Dear colleague,

Your varactor--SQUID amplifier, taken as a lossless one-port resonator pumped at twice its resonance frequency, obeys $\sqrt{G}\,B\to k$ near threshold. Here $G$ is the phase-preserving power gain at band centre, $B$ is the full angular width at half that gain, and $k$ is the energy decay rate. The corrections to this law depend on pump strength, detuning and loss, and they follow from one circuit equation.

\subsection*{Circuit and scaling variables}

I model the amplifier as a capacitance $C$ (varactor included), a SQUID inductance $L$ and a loss resistance $R$, all in parallel at the end of a line of real impedance $Z_0$. I assume signals small enough that $C$ and $L$ are linear. A flux pump of fixed amplitude modulates $1/L$ with depth $\beta$ at the angular frequency $2\omega_r$. With $\Phi$ the time integral of the node voltage, Kirchhoff's laws give
\begin{equation}
C\ddot\Phi+\Big(\frac1{Z_0}+\frac1R\Big)\dot\Phi+\frac{1+\beta\sin 2\omega_r t}{L}\,\Phi=\frac{2V_{\rm in}}{Z_0},
\qquad V_{\rm out}=\dot\Phi-V_{\rm in}.
\end{equation}
The external and internal energy decay rates are $k_e=1/(Z_0C)$ and $k_i=1/(RC)$, their sum is $k$, and $\omega_0^2=1/(LC)$.

Put $\Phi=a\,e^{-i\omega_r t}+{\rm c.c.}$ and $V_{\rm in,out}=-i\omega_r k_e^{-1/2}a_{\rm in,out}\,e^{-i\omega_r t}+{\rm c.c.}$ In the rotating-wave approximation we drop $\ddot a$, $k\dot a$ and the terms at $3\omega_r$, and neglect $\dot a$ beside $\omega_r a$ in the voltage. This leaves
\begin{equation}\label{eq:motion}
\dot a=-\Big(\frac k2+i\Delta\Big)a+s\,a^*+\sqrt{k_e}\,a_{\rm in},
\qquad a_{\rm out}=\sqrt{k_e}\,a-a_{\rm in},
\end{equation}
with pump coupling and detuning
\begin{equation}\label{eq:rates}
s=\frac{\beta\omega_0^2}{4\omega_r},\qquad \Delta=\frac{\omega_0^2-\omega_r^2}{2\omega_r}.
\end{equation}
A signal at $\omega_r+\omega$ has an envelope proportional to $e^{-i\omega t}$. The premise for everything below, including the large-parameter limits, is that $k$, $s$, $|\Delta|$ and $|\omega|$ are all much less than $\omega_r$.

The problem now contains five rates, and linearity removes the signal amplitude. A gain can therefore depend on four ratios,
\begin{equation}
p=\frac{2s}{k},\qquad x=\frac{2\omega}{k},\qquad d=\frac{2\Delta}{k},\qquad \eta=\frac{k_e}{k}.
\end{equation}
For the lossless resonant amplifier ($\eta=1$, $d=0$), $G$ is a function of $p$, so dimensional analysis gives $B=k\,f(G)$. To find $f$ we must solve the dynamics.

\subsection*{The gain}

Equation~\eqref{eq:motion} and its conjugate couple the signal to its mirror at $\omega_r-\omega$. Solving this pair gives $a_{\rm out}(\omega)=r\,a_{\rm in}(\omega)+m\,a_{\rm in}^*(-\omega)$, where
\begin{equation}\label{eq:r}
r=\frac{2\eta(1-ix-id)}{D}-1,\qquad m=\frac{2\eta p}{D},\qquad D=\delta-2ix-x^2,
\end{equation}
and $\delta=1+d^2-p^2$. The free solutions decay at the rates $(k/2)(1\pm\sqrt{p^2-d^2})$, so the amplifier is stable for $\delta>0$, and $\delta=0$ is the threshold. On resonance the condition is $s<k/2$.

The phase-preserving gain is $\mathcal G(x)=|r|^2$, defined with no input at the mirror frequency. Its limit at $x\to0$ is $G$, and I write $g=\sqrt G$. For $\eta=1$, Eq.~\eqref{eq:r} gives $|r|^2=1+|m|^2$. If also $d=0$, which I assume until the section on detuning, then
\begin{equation}\label{eq:gain}
\mathcal G(x)=1+\frac{4p^2}{[x^2+(1-p)^2]\,[x^2+(1+p)^2]},
\qquad
g=\frac{1+p^2}{1-p^2}=\frac{k^2/4+s^2}{k^2/4-s^2}.
\end{equation}

To find the bandwidth, substitute $p^2=(g-1)/(g+1)$ and $y=(g+1)x^2/2$:
\begin{equation}
\mathcal G=\frac{(y+g)^2}{(y+g)^2-(g^2-1)}.
\end{equation}
This equals $G/2$ at
\begin{equation}\label{eq:yh}
y_h=g\left[\sqrt{\frac{g^2-1}{g^2-2}}-1\right].
\end{equation}
The full width is $B=kx_h$ with $x_h^2=2y_h/(g+1)$. In terms of $u=1/g$,
\begin{equation}\label{eq:P}
\frac{\sqrt G\,B}{k}=P(u)=\left[\frac{2}{(1+u)\big(1-2u^2+\sqrt{(1-u^2)(1-2u^2)}\,\big)}\right]^{1/2}.
\end{equation}
In $B^2/k^2=u^2P^2$, the factor $u^2/(1+u)$ rises with $u$ and the remaining factor in the denominator falls. Hence $B$ decreases steadily as you raise the gain.

\subsection*{Weak and strong pump}

For $p\ll1$, Eq.~\eqref{eq:gain} gives $G=1+4p^2+8p^4+\dots$ Since $\mathcal G>1$ at every finite offset, no half-gain width exists for $G\le2$, that is, for $p\le\sqrt2-1$. In this regime use the full width $B_e$ at half the excess gain $\mathcal G-1$. Its edge satisfies $x^4+2(1+p^2)x^2=(1-p^2)^2$, so
\begin{equation}
\frac{B_e}{k}=\Big[\sqrt{2(1+p^4)}-1-p^2\Big]^{1/2}
=\sqrt{\sqrt2-1}\,\Big[1-\frac{\sqrt2+1}{2}\,p^2+\dots\Big].
\end{equation}
A weak pump thus gives an excess gain proportional to $p^2$ over a width that tends to 0.644\,$k$.

Just above $G=2$, the half-gain points come in from the far wings. Expanding Eq.~\eqref{eq:yh} there gives
\begin{equation}
\frac Bk=\frac{\sqrt{4-2\sqrt2}}{(G-2)^{1/4}}\Big[1-\frac12\sqrt{G-2}+\dots\Big].
\end{equation}

Near threshold $u\to0$, and the second factor in the denominator of Eq.~\eqref{eq:P} is $2-7u^2/2+O(u^4)$. Then $P=(1+u)^{-1/2}(1+7u^2/8+\dots)$, which is the gain--bandwidth law with its corrections:
\begin{equation}\label{eq:law}
\sqrt G\,B=k\left[1-\frac{1}{2\sqrt G}+\frac{5}{4G}+O(G^{-3/2})\right].
\end{equation}

The product diverges at $G=2$ and approaches $k$ from below, so it must cross $k$. Setting $P=1$ and clearing the square root gives
\begin{equation}
4g^5-7g^4-6g^3-g^2-4g-2=0,
\end{equation}
which has one positive root by Descartes' rule of signs. With gains in decibels meaning $10\log_{10}G$, this crossover lies at 7.87 dB. Numerical minimisation over all higher gains gives $P=$ 0.946 at 13.3 dB. Above the crossover, the true product therefore falls short of $k$ by at most 5.4 percent.

The plot below shows $\sqrt G\,B/k$ against the centre gain for $\eta=1$ and $d=0$, comparing the full result of Eq.~\eqref{eq:P} with the series of Eq.~\eqref{eq:law} cut after its first and second corrections. The full product falls through $1$ at the crossover, passes a shallow minimum and returns slowly towards $1$ from below. The first correction alone describes only this final approach, while the term $5/(4G)$ supplies a minimum and brings the series close to the full result above about 13 dB.

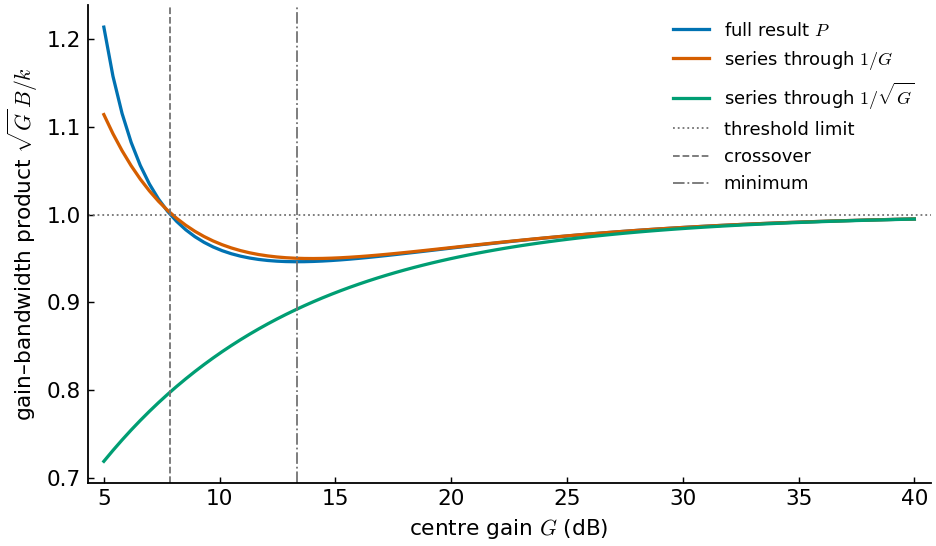

Differentiating Eq.~\eqref{eq:gain} gives the sensitivity to pump amplitude,
\begin{equation}\label{eq:sens}
\frac{d\ln G}{d\ln p}=2\Big(g-\frac1g\Big).
\end{equation}
For a fixed small fractional gain error, the allowed fractional drift of your pump amplitude is proportional to $\sqrt G/(G-1)$, which shrinks as $G^{-1/2}$ for $G\gg1$.

\subsection*{Small and large signal offset}

The denominator in Eq.~\eqref{eq:gain} has corners at $|x|=1\mp p$, that is, at $|\omega|=k/2\mp s$. Expanding each factor on either side of its corner gives
\begin{equation}
\mathcal G-1=
\begin{cases}
(G-1)\,\big[1-g(g+1)x^2+\dots\big], & |x|\ll1-p,\\[4pt]
\dfrac{4p^2}{(1+p)^2x^2}\Big[1-\dfrac{(1-p)^2}{x^2}-\dfrac{x^2}{(1+p)^2}+\dots\Big], & 1-p\ll|x|\ll1+p,\\[10pt]
\dfrac{4p^2}{x^4}\Big[1-\dfrac{2(1+p^2)}{x^2}+\dots\Big], & |x|\gg1+p.
\end{cases}
\end{equation}
The middle range opens as $p\to1$. In it $\mathcal G\simeq1/x^2=(k/2\omega)^2$, whatever the pump setting. Raising the gain lifts the central plateau along this fixed flank. The two meet at $|x|=1/g$, which reproduces $B\simeq k/g$.

The two corners are the decay rates of the quadratures $a+a^*$ and $a-a^*$ in Eq.~\eqref{eq:motion}. The slower one sets the time constant with which the output settles after a step in the sensor signal:
\begin{equation}\label{eq:tau}
\tau=\frac{1}{k/2-s}=\frac{g+1+\sqrt{g^2-1}}{k}=\frac{2g+1+O(1/g)}{k}.
\end{equation}

If you place the carrier at $\omega_r$ itself, it coincides with its mirror. The slow quadrature is then multiplied by $r+m=(1+p+ix)/(1-p-ix)$, whose centre value is $g+\sqrt{g^2-1}\simeq2g$. Near threshold its half-width in $x$ is again $1-p$, so this phase-sensitive amplitude gain times its bandwidth tends to $2k$.

\subsection*{Small and large detuning}

For the lossless circuit, Eq.~\eqref{eq:rates} gives
\begin{equation}\label{eq:pd}
p=\frac{\beta Z_0}{2\omega_rL},\qquad d=Z_0\Big(\frac{1}{\omega_rL}-\omega_rC\Big).
\end{equation}
At fixed pump, a varactor adjustment therefore moves $d$ and leaves $p$ unchanged. Let $G_0=g_0^2$ be the centre gain at $d=0$, with $p<1$. Then
\begin{equation}
G-1=\frac{4p^2}{(1-p^2+d^2)^2}=\frac{G_0-1}{[1+(g_0+1)d^2/2]^2}.
\end{equation}
For $d^2\ll1-p^2$ this is $(G_0-1)[1-(g_0+1)d^2+\dots]$. For $d^2\gg1-p^2$ it is $(4p^2/d^4)[1-2(1-p^2)/d^2+\dots]$. Between these regimes the excess gain is halved at
\begin{equation}\label{eq:dhalf}
|d|=d_{1/2}=\sqrt{\frac{2(\sqrt2-1)}{g_0+1}}.
\end{equation}
At high gain your tuning tolerance thus shrinks as $G_0^{-1/4}$, more slowly than the bandwidth.

Suppose instead that you raise the pump to the shifted threshold $p^2=1+d^2$, now at any $\eta$. For $\delta\to0$ and $x$ of order $\delta$, Eq.~\eqref{eq:r} becomes a Lorentzian,
\begin{equation}
\mathcal G\simeq\frac{4\eta^2(1+d^2)}{\delta^2+4x^2}.
\end{equation}
It has $g=2\eta\sqrt{1+d^2}/\delta$ and $B=k\delta/2$, so
\begin{equation}\label{eq:general}
\sqrt G\,B\to k_e\sqrt{1+d^2}=2\eta s_{\rm th},
\end{equation}
where $s_{\rm th}=\sqrt{k^2/4+\Delta^2}$ is the threshold coupling. The product is $k_e(1+d^2/2+\dots)$ for $|d|\ll1$ and $k_e|d|[1+1/(2d^2)+\dots]$ for $|d|\gg1$, with the crossover at $|\Delta|=k/2$. Detuning enlarges the product by the same factor as the pump coupling it demands.

\subsection*{Small and large loss}

At $d=0$, Eq.~\eqref{eq:general} says that the limiting product is the external rate $k_e$. For the first correction, note that $g=2\eta/\delta-1$ at high gain, so $\delta=2\eta/(g+1)$. The squared modulus of $rD$ is $(2\eta-\delta+x^2)^2+4x^2(1-\eta)^2$, which changes across the band by a relative amount of order $g^{-2}$. To first order the width is therefore set by the doubling of $|D|^2=\delta^2+(4-2\delta)x^2+x^4$. This occurs at $x_h=(\delta/2)(1+\delta/4+\dots)$, and hence
\begin{equation}
\sqrt G\,B=k_e\left[1-\frac{2-\eta}{2\sqrt G}+O(G^{-1})\right].
\end{equation}
The coefficient $(2-\eta)/2$ is $1/2+k_i/(2k_e)+\dots$ for $k_i\ll k_e$ and $1-k_e/(2k_i)+\dots$ for $k_i\gg k_e$.

Loss enters the required modulation at leading order, because on resonance
\begin{equation}\label{eq:beta}
\beta=\frac{2p\,(k_e+k_i)}{\omega_r}.
\end{equation}
At the crossover $k_i=k_e$, or $R=Z_0$, the threshold modulation has doubled. The same equation governs the choice of $C$ in the lossless circuit. Halving $C$, with $L$ adjusted to keep the resonance, doubles both the bandwidth and the modulation depth needed at a given gain.

\subsection*{Numbers for a GaAs gate sensor}

All results here belong to a model with assumed parameters. I assume $\omega_r/2\pi=$ 600 MHz, $Z_0=$ 50 $\Omega$, and a fixed capacitance of 50 pF in parallel with the varactor. I take the varactor to be a uniformly doped GaAs Schottky junction in the depletion approximation. Its capacitance is $C_v=\varepsilon_r\varepsilon_0A/w$, with depletion width $w\propto\sqrt U$ and $U$ the built-in plus reverse voltage. I assume $A=$ 0.1 mm$^2$ and $w=$ 200 nm at $U=$ 3 V. For $\varepsilon_r$ I use the compiled room-temperature static value 12.87 (Rakita 2019), and I assume that it holds at the operating temperature.

These inputs give $C_v=$ 57.0 pF and $C=$ 107 pF. Resonance requires $L=$ 0.658 nH. Without loss, $k/2\pi=$ 29.8 MHz, and the expansion parameter of the rotating-wave approximation is $k/\omega_r=$ 0.0496. Threshold lies at $\beta=$ 0.0992. Equations~\eqref{eq:gain}, \eqref{eq:P}, \eqref{eq:law}, \eqref{eq:tau} and \eqref{eq:beta} then give the following operating points.

\begin{center}
\begin{tabular}{ccccccc}
$G$ (dB) & $p$ & $\beta$ & $B/2\pi$ (MHz) & $\sqrt G\,B/k$ & series \eqref{eq:law} & $\tau$ (ns)\\
\hline
10 & 0.721 & 0.0715 & 9.03 & 0.960 & 0.967 & 38.3\\
20 & 0.905 & 0.0897 & 2.86 & 0.962 & 0.963 & 112\\
30 & 0.969 & 0.0961 & 0.927 & 0.985 & 0.985 & 344
\end{tabular}
\end{center}

At 20 dB, Eq.~\eqref{eq:sens} multiplies a small fractional drift of the pump amplitude by 19.8 in the gain. By Eqs.~\eqref{eq:pd} and \eqref{eq:dhalf}, the excess gain is halved by a capacitance error $d_{1/2}/(Z_0\omega_r)=$ 1.46 pF. This corresponds to raising $U$ by 159 mV or lowering it by 148 mV.

An assumed loss resistance of 500 $\Omega$ gives $\eta=$ 0.909. Restoring 20 dB then takes 11 percent more modulation depth. The bandwidth, found numerically from Eq.~\eqref{eq:r}, falls by 0.52 percent.

I model your gate sensor as a source whose spin-dependent reflected signal fills a band of assumed width $k_s/2\pi=$ 1 MHz and reaches the lossless amplifier through an ideal circulator. To keep signal and mirror frequencies apart, place this band between $\omega_r$ and $\omega_r+k_s$. It lies within the half-gain width if $B\ge2k_s$. The 20 dB setting meets this condition, with 18.3 dB left at the far edge of the band, and the 30 dB setting fails it.

Since $B$ decreases with gain, the condition sets a ceiling. With $n=k/(2k_s)$ the ceiling solves $g=nP(1/g)$, and inverting Eq.~\eqref{eq:law} for large $n$ gives
\begin{equation}
\sqrt{G_{\max}}=n-\frac12+\frac1n+O(n^{-2}).
\end{equation}
To leading order, doubling the readout bandwidth divides the available power gain by four. For the model sensor $n=$ 14.9, and the full equation gives a ceiling of 23.2 dB, at which the amplifier settles with a time constant of 160 ns.